# Reset of a Ta-rich filament: the critical temperature from terminal readings

## Readings and unknowns

I want the temperature at which a Ta-rich filament in Ta$_2$O$_5$ begins to reset, and I have electrical readings at the terminals of the cell to get it from. The readings are made for the exercise and rounded as data are. Whatever I infer from them belongs to the model filament defined below, and I claim nothing from it about real Ta or Ta$_2$O$_5$.

Series 1 consists of five filaments of different cross-section at the ambient temperature $T_1$ = 350 K. For each of them I have the low-bias resistance $R_{\rm low}$ of the cell, and the current $I$ and terminal voltage $U$ at the onset of reset. Voltages and currents are quoted as magnitudes.

| Filament | $R_{\rm low}$ (Ω) | $I$ (mA) | $U$ (mV) |
|---|---|---|---|
| 1 | 1140 | 0.212 | 295 |
| 2 | 646 | 0.405 | 315 |
| 3 | 435 | 0.688 | 352 |
| 4 | 326 | 1.034 | 394 |
| 5 | 265 | 1.497 | 446 |

Series 2 consists of five further filaments, reset at the ambient temperature $T_2$ = 500 K.

| Filament | $I$ (mA) | $U$ (mV) |
|---|---|---|
| 6 | 0.176 | 257 |
| 7 | 0.351 | 282 |
| 8 | 0.566 | 305 |
| 9 | 0.872 | 345 |
| 10 | 1.263 | 389 |

The errors are independent and Gaussian, with rounding included. Each $U$ has the standard deviation $s_U$ = 2 mV, and each $R_{\rm low}$ has the relative standard deviation $\epsilon$ = 1 %. Each ambient temperature has one error, shared by its whole series, with a standard deviation of 2 K. I take the currents as free of error.

There are four unknowns: the critical temperature $T_c$, the Lorenz number $L$ of the filament, a series resistance $R_s$, and a coefficient $b$ that says how the resistivity rises with temperature.

## Premises of the model

1. The filament is a connected region of arbitrary shape with two end faces. Each end face is an equipotential held at the ambient temperature $T_0$. The side wall passes neither charge nor heat.
2. The state is steady. The current density is $\mathbf J=-\sigma\nabla\varphi$ and the heat flux is $\mathbf q=-\kappa\nabla T$, with $\varphi$ the electric potential and $T$ the absolute temperature. There are no thermoelectric terms. The conductivity $\sigma$ is positive and may depend on position and temperature.
3. The thermal conductivity obeys the Wiedemann–Franz law $\kappa=L\sigma T$, with one constant $L$ throughout the filament.
4. Reset begins when the hottest point reaches $T_c>T_0$. Until then the shape and composition do not change.
5. The rest of the cell is a constant resistance $R_s$ whose heat does not warm the end faces. If $V$ is the voltage across the filament itself, then $U=V+R_sI$.
6. All ten filaments share the same $L$, $T_c$ and $R_s$.

## The peak temperature

I choose the zero of potential so that the end faces are at $\varphi=\pm V/2$. Conservation of charge and the balance between conducted heat and Joule heat read

$$\nabla\cdot\mathbf J=0,\qquad \nabla\cdot\mathbf q=-\mathbf J\cdot\nabla\varphi .$$

By the first equation $\mathbf J\cdot\nabla\varphi=\nabla\cdot(\varphi\mathbf J)$, so the second says that the total energy flux $\mathbf q+\varphi\mathbf J$ has no divergence. Premise 3 turns this flux into $\sigma$ times a gradient:

$$\mathbf q+\varphi\mathbf J=-\sigma\left(LT\nabla T+\varphi\nabla\varphi\right)=-\tfrac12\sigma\nabla\psi,\qquad \psi=LT^2+\varphi^2 .$$

Hence $\nabla\cdot(\sigma\nabla\psi)=0$. On both end faces $\psi$ has the same value, $\psi_0=LT_0^2+V^2/4$. On the side wall its normal derivative vanishes, because neither $\mathbf q$ nor $\mathbf J$ crosses the wall. I multiply the equation for $\psi$ by $\psi-\psi_0$, integrate over the filament $\Omega$ and use the divergence theorem:

$$\int_\Omega\sigma\,|\nabla\psi|^2\,d\Omega=\oint(\psi-\psi_0)\,\sigma\,\partial_n\psi\,dS=0 .$$

The surface integral vanishes on the ends through its first factor and on the wall through its last. Since $\sigma>0$, the gradient of $\psi$ is zero and $\psi=\psi_0$ throughout. The argument uses $\sigma$ as whatever positive function of position it is in the steady state, so it covers any dependence on temperature or composition. The temperature is therefore a function of the local potential:

$$T^2=T_0^2+\frac{V^2/4-\varphi^2}{L}. \tag{1}$$

The potential is continuous and goes from $-V/2$ to $V/2$, so it passes through zero inside the filament. That is where the temperature peaks:

$$T_{\max}^2=T_0^2+\frac{V^2}{4L}. \tag{2}$$

Setting $T_{\max}=T_c$ gives the filament voltage at reset,

$$V_r=2\sqrt{L\left(T_c^2-T_0^2\right)}. \tag{3}$$

Neither the area, the length, the shape nor the conductivity appears in (2) or (3). Under premises 1 to 6, all filaments at one ambient temperature reset at the same $V_r$.

I check the factor 4 on a cylinder of length $\ell$ with constant $\sigma$. There the field is $V/\ell$ and $\kappa\,dT/dz=\tfrac12L\sigma\,d(T^2)/dz$, so the heat balance becomes $d^2(T^2)/dz^2=-2V^2/(L\ell^2)$. Its solution is a parabola that rises by $V^2/(4L)$ from either end to the middle, in agreement with (2).

## The reset current

The reset current is $V_r$ divided by the resistance of the hot filament. The low-bias reading gives the resistance $R_0=R_{\rm low}-R_s$ of the filament at ambient temperature, so I need the relation between the two. For this I add one premise, which I apply to series 1 with $T_0=T_1$. The five filaments are homogeneous and share the resistivity law

$$\rho(T)=\rho_0\left[1+b\left(\frac{T}{T_0}-1\right)\right],\qquad b\ge0 .$$

By (1), $\rho$ is then a function of $\varphi$, and I can define

$$u(\varphi)=\int_0^{\varphi}\frac{d\varphi'}{\rho\big(T(\varphi')\big)} .$$

This gives $\mathbf J=-\nabla u$ and $\nabla^2u=0$, with $u$ constant on each end face and with no normal derivative on the wall. The potential of the unheated filament solves the same boundary problem. Consequently $I=[u(V/2)-u(-V/2)]/G$, where $G$ is the geometric factor in $R_0=\rho_0G$. For a cylinder, $G$ is the length divided by the cross-section.

I now put $\xi=2\varphi/V$ and $\tau=T_{\max}/T_0$. Equations (1) and (2) give the reduced temperature $t=T/T_0$ as

$$t(\xi)=\sqrt{\tau^2(1-\xi^2)+\xi^2},$$

which is even in $\xi$. The current becomes

$$I=\frac{V}{R_0}\,g(b,\tau),\qquad g(b,\tau)=\int_0^1\frac{d\xi}{1+b\,[t(\xi)-1]} . \tag{4}$$

At reset $\tau=T_c/T_0$, and the reset current is

$$I_r=\frac{V_r}{R_{\rm hot}},\qquad R_{\rm hot}=\frac{R_0}{g(b,T_c/T_0)} . \tag{5}$$

The geometry enters (5) through $R_0$ and nowhere else. For a constant resistivity, $b=0$, I get $g=1$. For a resistivity proportional to temperature, $b=1$, the integral is elementary and gives $g=\arccos(1/\tau)/\sqrt{\tau^2-1}$.

For $\tau>1$ we have $t>1$ on $0\le\xi<1$, so $g$ falls strictly from 1 towards 0 as $b$ grows from zero. Any measured value of $g$ between 0 and 1 therefore determines one $b$.

## Inversion

### Separating the filament voltage from the terminal voltage

Let $k=1,2$ label the series and $i=1,\dots,n$ the filaments within a series, with $n=5$. I write $V_k$ for the reset voltage at $T_k$. Premise 5 and equation (3) predict two parallel straight lines,

$$U_{ki}=V_k+R_sI_{ki} .$$

All voltage errors have the same variance, so I minimise the unweighted sum of squared residuals. A bar denotes the mean over one series. Setting the derivatives with respect to $V_1$, $V_2$ and $R_s$ to zero gives

$$R_s=\frac1S\sum_{k,i}(I_{ki}-\bar I_k)(U_{ki}-\bar U_k),\qquad V_k=\bar U_k-R_s\bar I_k, \tag{6}$$

where $S=\sum_{k,i}(I_{ki}-\bar I_k)^2$.

The mean currents are $\bar I_1$ = 0.7672 mA and $\bar I_2$ = 0.6456 mA. The mean voltages are $\bar U_1$ = 360.4 mV and $\bar U_2$ = 315.6 mV, and $S$ = 1.796 mA². From these I get $R_s$ = 119.8 Ω, $V_1$ = 268.5 mV and $V_2$ = 238.3 mV.

The sum of squared residuals divided by $s_U^2$ is $\chi^2$ = 6.9. Ten readings and three fitted parameters leave 7 degrees of freedom, for which $\chi^2$ has mean 7 and standard deviation $\sqrt{14}$. The value found is within one standard deviation of that mean. The readings are thus consistent with one reset voltage per series, although $R_0$ varies by a factor of 7.0 within series 1.

Compared with the fitted lines $U=V_k+R_sI$, the readings at $T_1$ = 350 K and $T_2$ = 500 K show only small scatter about one common slope, $R_s$ = 119.8 Ω. The rise of $U$ with current is the drop across the series resistance, and the intercepts at zero current are the reset voltages $V_1$ and $V_2$ of the filaments themselves. The warmer series lies lower by 30.2 mV, and this gap is what lets me separate $L$ from $T_c$.

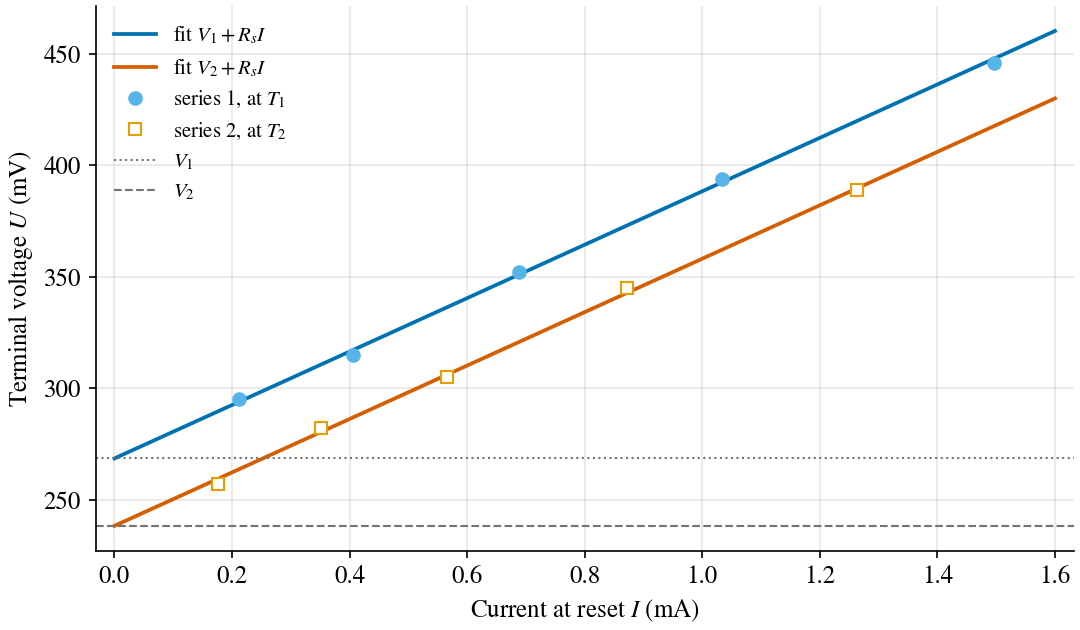

### Separating the Lorenz number from the critical temperature

One reset voltage fixes the product $L(T_c^2-T_0^2)$ and leaves its two factors open. Two ambient temperatures separate them, because (3) makes $V_r^2$ a linear function of $T_0^2$ with slope $-4L$, which reaches zero at $T_0^2=T_c^2$. Solving (3) for both series gives

$$L=\frac{V_1^2-V_2^2}{4\,(T_2^2-T_1^2)},\qquad T_c^2=\frac{V_1^2T_2^2-V_2^2T_1^2}{V_1^2-V_2^2}. \tag{7}$$

For $T_2>T_1$, a solution with $L>0$ and $T_c>T_2$ requires $V_1>V_2>0$, which the fitted voltages satisfy. I obtain $L$ = 3.00 × 10⁻⁸ V²/K² and $T_c$ = 850 K.

### The temperature coefficient of the resistivity

By (5), the product $I_rR_0=gV_1$ is the same for all filaments of series 1. With the fitted $R_s$, the five values of $I\,(R_{\rm low}-R_s)$ are 216.3, 213.1, 216.9, 213.2 and 217.4 mV. Each differs from their mean by less than its own reading error $\epsilon IR_{\rm low}$. The low-bias resistances did not enter the fit (6), so this agreement is a separate check of the model.

I call $P$ the mean of $IR_{\rm low}$ over series 1, and find $P$ = 307.3 mV. My estimate of $g$ is then

$$y=\frac{P-R_s\bar I_1}{\bar U_1-R_s\bar I_1}, \tag{8}$$

which comes to 0.802. With $\tau=T_c/T_1$ = 2.43, the numerical solution of $g(b,\tau)=y$ is $b$ = 0.248.

At reset the filament resistance is $1/y$ = 1.25 times its ambient value. Dividing $V_r$ by $R_0$ would overestimate the reset current by this same factor.

## How the errors carry through

### Six independent sources

I work to first order in the errors, writing $\delta X$ for the error of a quantity $X$ and $s(X)$ for its standard deviation. Equations (6) to (8) express all results through $\bar U_1$, $\bar U_2$, $R_s$, $P$, $T_1$ and $T_2$.

The two mean voltages come from different readings, and each has $s(\bar U_k)=s_U/\sqrt n$. The deviations $I_{ki}-\bar I_k$ sum to zero within each series, so (6) gives

$$\delta R_s=\frac1S\sum_{k,i}(I_{ki}-\bar I_k)\,\delta U_{ki},\qquad s(R_s)=\frac{s_U}{\sqrt S}.$$

The covariance of $\delta R_s$ with $\delta\bar U_k$ is $s_U^2\sum_i(I_{ki}-\bar I_k)/(nS)$, which vanishes for the same reason. The error of $P$ comes from the low-bias readings, with

$$s(P)=\frac{\epsilon}{n}\sqrt{\sum_i\left(I_{1i}R_{{\rm low},i}\right)^2}.$$

The two temperature errors are independent of all the others by premise. The six sources are therefore uncorrelated, and their contributions to any result add in quadrature.

### Reset voltages

From (6),

$$\delta V_k=\delta\bar U_k-\bar I_k\,\delta R_s,\qquad {\rm cov}(V_j,V_k)=s_U^2\left(\frac{\delta_{jk}}{n}+\frac{\bar I_j\bar I_k}{S}\right), \tag{9}$$

where $\delta_{jk}$ is the Kronecker symbol. This gives $s(V_1)$ = 1.5 mV and $s(V_2)$ = 1.3 mV. Their correlation coefficient is 0.58, positive because both are extrapolated to zero current along the same slope.

### Lorenz number and critical temperature

I abbreviate

$$A=T_c^2-T_1^2,\qquad B=T_c^2-T_2^2,\qquad \Delta=A-B=T_2^2-T_1^2,$$

so that $V_1^2=4LA$ and $V_2^2=4LB$. The logarithmic differential of the first formula in (7) is

$$\frac{\delta L}{L}=\frac2\Delta\left(A\frac{\delta V_1}{V_1}-B\frac{\delta V_2}{V_2}+T_1\,\delta T_1-T_2\,\delta T_2\right). \tag{10}$$

For $T_c$ I start from $V_2^2/V_1^2=B/A$, in which $L$ has cancelled. Its logarithmic differential is

$$\frac{\delta V_2}{V_2}-\frac{\delta V_1}{V_1}=\frac{T_c\,\delta T_c-T_2\,\delta T_2}{B}-\frac{T_c\,\delta T_c-T_1\,\delta T_1}{A}.$$

Using $1/B-1/A=\Delta/(AB)$ and solving for $\delta T_c$, I find

$$\delta T_c=\frac{AB}{T_c\Delta}\left(\frac{\delta V_2}{V_2}-\frac{\delta V_1}{V_1}\right)+\frac{AT_2\,\delta T_2-BT_1\,\delta T_1}{T_c\Delta}. \tag{11}$$

Both (10) and (11) have $\Delta$ in the denominator, so the errors diverge as the two ambient temperatures approach each other. For the present pair, a change of one per cent in $V_2/V_1$ moves $T_c$ by 26 K. A calibration factor common to $V_1$ and $V_2$ leaves $T_c$ unchanged and multiplies $L$ by the square of that factor, as (7) shows.

### Resistivity coefficient

Differentiating (8) and $\tau=T_c/T_1$ gives

$$\delta y=\frac{\delta P-y\,\delta\bar U_1-(1-y)\,\bar I_1\,\delta R_s}{V_1},\qquad \delta\tau=\frac{\delta T_c-\tau\,\delta T_1}{T_1}.$$

The condition $g(b,\tau)=y$ has to hold for the perturbed values too, so

$$\delta b=\frac{\delta y-g_\tau\,\delta\tau}{g_b}. \tag{12}$$

I get the partial derivatives of $g$ by differentiating (4) under the integral, with $\partial t/\partial\tau=\tau(1-\xi^2)/t$:

$$g_b=-\int_0^1\frac{(t-1)\,d\xi}{[1+b(t-1)]^2},\qquad g_\tau=-\int_0^1\frac{b\,\tau\,(1-\xi^2)\,d\xi}{t\,[1+b(t-1)]^2}.$$

At the solution, $g_b$ = −0.621 and $g_\tau$ = −0.113.

### The budget

Each row below gives the signed shifts that follow from (9) to (12) when one source is raised by its standard deviation and the other five are held fixed. The last row is the root of the sum of squares.

| Source | Standard deviation | $\delta L/L$ (%) | $\delta T_c$ (K) | $\delta b$ |
|---|---|---|---|---|
| $\bar U_1$ | 0.89 mV | 3.13 | -8.7 | 0.0088 |
| $\bar U_2$ | 0.89 mV | -2.78 | 9.8 | -0.0051 |
| $R_s$ | 1.5 Ω | -1.02 | 0.6 | 0.0011 |
| $P$ | 1.4 mV | 0 | 0 | -0.0084 |
| $T_1$ | 2 K | 1.10 | -3.1 | 0.0041 |
| $T_2$ | 2 K | -1.57 | 5.5 | -0.0029 |
| Total | | 4.72 | 14.6 | 0.0142 |

The two mean voltages make the largest contributions to the error of $T_c$. The error of $R_s$ moves $V_1$ by more than the error of $\bar U_1$ does, yet it moves $T_c$ by less than a tenth as much. Inserting (9) in (11) shows the reason, since the part due to $R_s$ is

$$\delta T_c=\frac{AB}{T_c\Delta}\left(\frac{\bar I_1}{V_1}-\frac{\bar I_2}{V_2}\right)\delta R_s .$$

The two ratios in the bracket are 2.86 and 2.71 mA/V, and they largely cancel. If the two series have equal mean hot conductance $\bar I_k/V_k$, the error of $R_s$ drops out of $T_c$ to first order.

The covariance of $\delta L/L$ and $\delta T_c$ is the sum, over the six sources, of the products of their entries. Dividing by the two totals gives the correlation coefficient $r$ = -0.977. An overestimate of $L$ thus tends to come with an underestimate of $T_c$.

## Consequences for a compact model

To predict the reset voltage at another ambient temperature $T_3<T_c$, I insert the fitted $L$ and $T_c$ in (3). The error of the prediction $V_3$ is

$$\frac{\delta V_3}{V_3}=\frac{\delta L}{2L}+\frac{T_c\,\delta T_c}{T_c^2-T_3^2}.$$

With $e_L=s(L)/(2L)$ and $e_T=T_c\,s(T_c)/(T_c^2-T_3^2)$, its relative variance is $e_L^2+e_T^2+2r\,e_Le_T$. At $T_3$ = 425 K I predict $V_3$ = 255.2 mV with a standard deviation of 1.3 mV. Dropping the correlation term would give 8.4 mV, so $r$ has to accompany the two parameters if their errors are to be used in a prediction.

I can also compare the fitted $L$ with the Sommerfeld value $L_0=(\pi^2/3)(k_B/e)^2$ = 2.44 × 10⁻⁸ V²/K², where $k_B$ is the Boltzmann constant and $e$ the elementary charge. The ratio $L/L_0$ is 1.23, and $L$ lies 4.0 standard deviations above $L_0$. Had I imposed $L=L_0$ and inserted only the fitted $V_1$ in (3), it would have given a critical temperature of 927 K. That exceeds the value from (7) by 78 K, more than three times $s(T_c)$.

The readings do not determine the size of a filament. Equation (3) contains no geometry, and (5) contains it through the product $R_0=\rho_0G$. Multiplying $\rho_0$ by any positive factor and dividing every $G$ by the same factor leaves all readings unchanged.

The parameters that the readings do determine, each with one standard deviation, are these:

| Parameter | Value | Standard deviation |
|---|---|---|
| Critical temperature $T_c$ | 850 K | 15 K |
| Lorenz number $L$ | 3.00 × 10⁻⁸ V²/K² | 1.4 × 10⁻⁹ V²/K² |
| Series resistance $R_s$ | 119.8 Ω | 1.5 Ω |
| Resistivity coefficient $b$ at $T_1$ | 0.248 | 0.014 |

At 350 K ambient, a model filament of any cross-section begins to reset when the voltage across it reaches (268.5 ± 1.5) mV. Its reset current is 215 mV divided by its ambient resistance $R_0$, and the terminal voltage at that moment is $V_r+R_sI_r$.